Inferring a boron autodoping tail from three readings

Model and conventions

A p-type silicon layer lies on a boron-doped substrate. The distance x runs from the interface into the layer. For x ≥ 0 the boron concentration is modelled as

C(x) = Cb + A exp(−x/L),

with intended background Cb, tail amplitude A at x = 0 and decay length L, all positive.

Data

These readings were made for this exercise and rounded to three figures:

x₁ = 0.2 µm: C₁ = 3.75 × 10¹⁶ cm⁻³
x₂ = 0.8 µm: C₂ = 2.86 × 10¹⁵ cm⁻³
x₃ = 3.0 µm: C₃ = 1.01 × 10¹⁵ cm⁻³

Each concentration has an independent error with relative standard deviation r = 3 %, rounding included. The distances are taken as error-free, and C₃ is taken as Cb.

Problem

Find L, A and the transition width xT beyond which C exceeds Cb by at most f·Cb, with f = 0.1. Find their standard deviations to first order in the errors.

Solution

Subtract the background: u₁ = C₁ − Cb and u₂ = C₂ − Cb. With d = x₂ − x₁, the ratio u₁/u₂ = exp(d/L) gives

L = d / ln(u₁/u₂) = 0.201 µm
A = u₁ exp(x₁/L) = 9.86 × 10¹⁶ cm⁻³

At x₃ the inferred tail is 0.0033 % of Cb, which is below r and so consistent with taking C₃ as Cb.

The tail falls monotonically, so xT follows from A exp(−xT/L) = f·Cb. For A > f·Cb,

xT = L ln[A/(f·Cb)] = 1.39 µm.

The excess concentration C − Cb is plotted on a logarithmic scale against x, for the L and A found above, with Cb = 1.01 × 10¹⁵ cm⁻³ and f = 0.1. The straight line through u₁ and u₂ meets the level f·Cb at xT, which lies beyond x₂ and is thus reached by extrapolation.

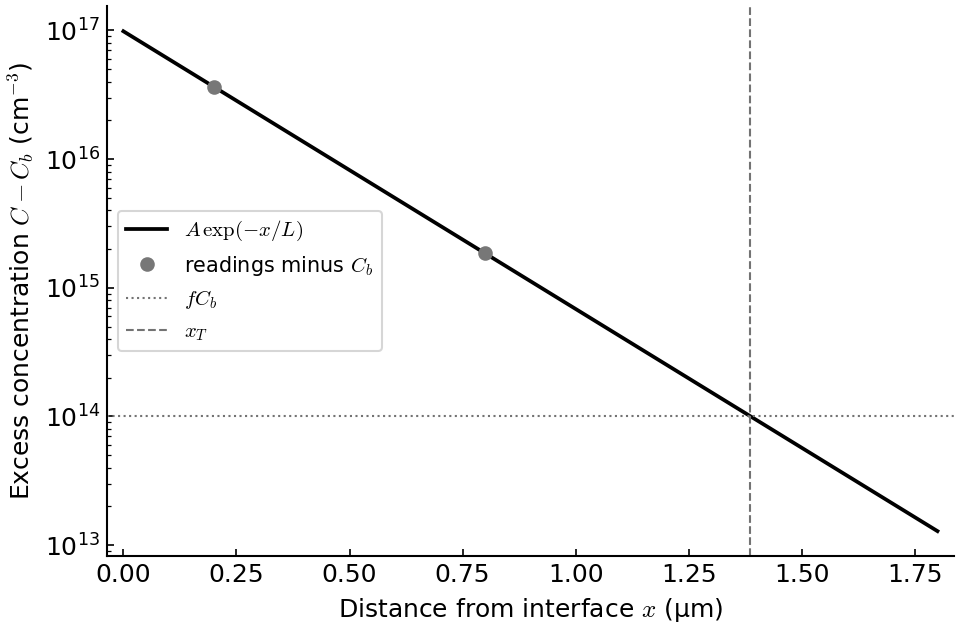

How the errors carry through

Let y₁ = ln u₁ and y₂ = ln u₂, with u₁ and u₂ in the same unit. Then

δy₁ = (δC₁ − δCb)/u₁
δy₂ = (δC₂ − δCb)/u₂

Differentiating L = d/(y₁ − y₂) and ln A = (x₂y₁ − x₁y₂)/d gives

δL = −(L²/d)(δy₁ − δy₂)
δA/A = (x₂δy₁ − x₁δy₂)/d

L and A share the same readings, so their errors are correlated. The error of xT is therefore derived from the readings directly. With s = (xT − x₁)/d, the logarithm of the tail at xT is

(1 − s)y₁ + s·y₂ = ln(f·Cb).

Differentiating, with δxT = d·δs and d/(y₁ − y₂) = L, gives

δxT = L[(1 − s)δy₁ + s·δy₂ − δCb/Cb].

Now insert δy₁ and δy₂, collect the coefficient of each independent reading error, and add the squares. With σ₁ = rC₁, σ₂ = rC₂ and σb = rCb:

σL = (L²/d) √[(σ₁/u₁)² + (σ₂/u₂)² + σb²(1/u₂ − 1/u₁)²]

σA = (A/d) √[(x₂σ₁/u₁)² + (x₁σ₂/u₂)² + σb²(x₂/u₁ − x₁/u₂)²]

σT = L √[((1 − s)σ₁/u₁)² + (sσ₂/u₂)² + σb²(1/Cb + (1 − s)/u₁ + s/u₂)²]

Answer

Cb = 1.01 × 10¹⁵ cm⁻³, standard deviation 3.0 × 10¹³ cm⁻³
L = 0.201 µm, standard deviation 0.0039 µm
A = 9.86 × 10¹⁶ cm⁻³, standard deviation 4.4 × 10¹⁵ cm⁻³
xT = 1.39 µm, standard deviation 0.023 µm

The C₂ term is the largest in σT: background subtraction multiplies its relative error by C₂/u₂, and extrapolation to xT multiplies it by s = 1.98.

At fixed L, f and Cb, a tenfold cut in A shortens xT by L ln 10 = 0.463 µm, provided A/10 > f·Cb. This condition holds here.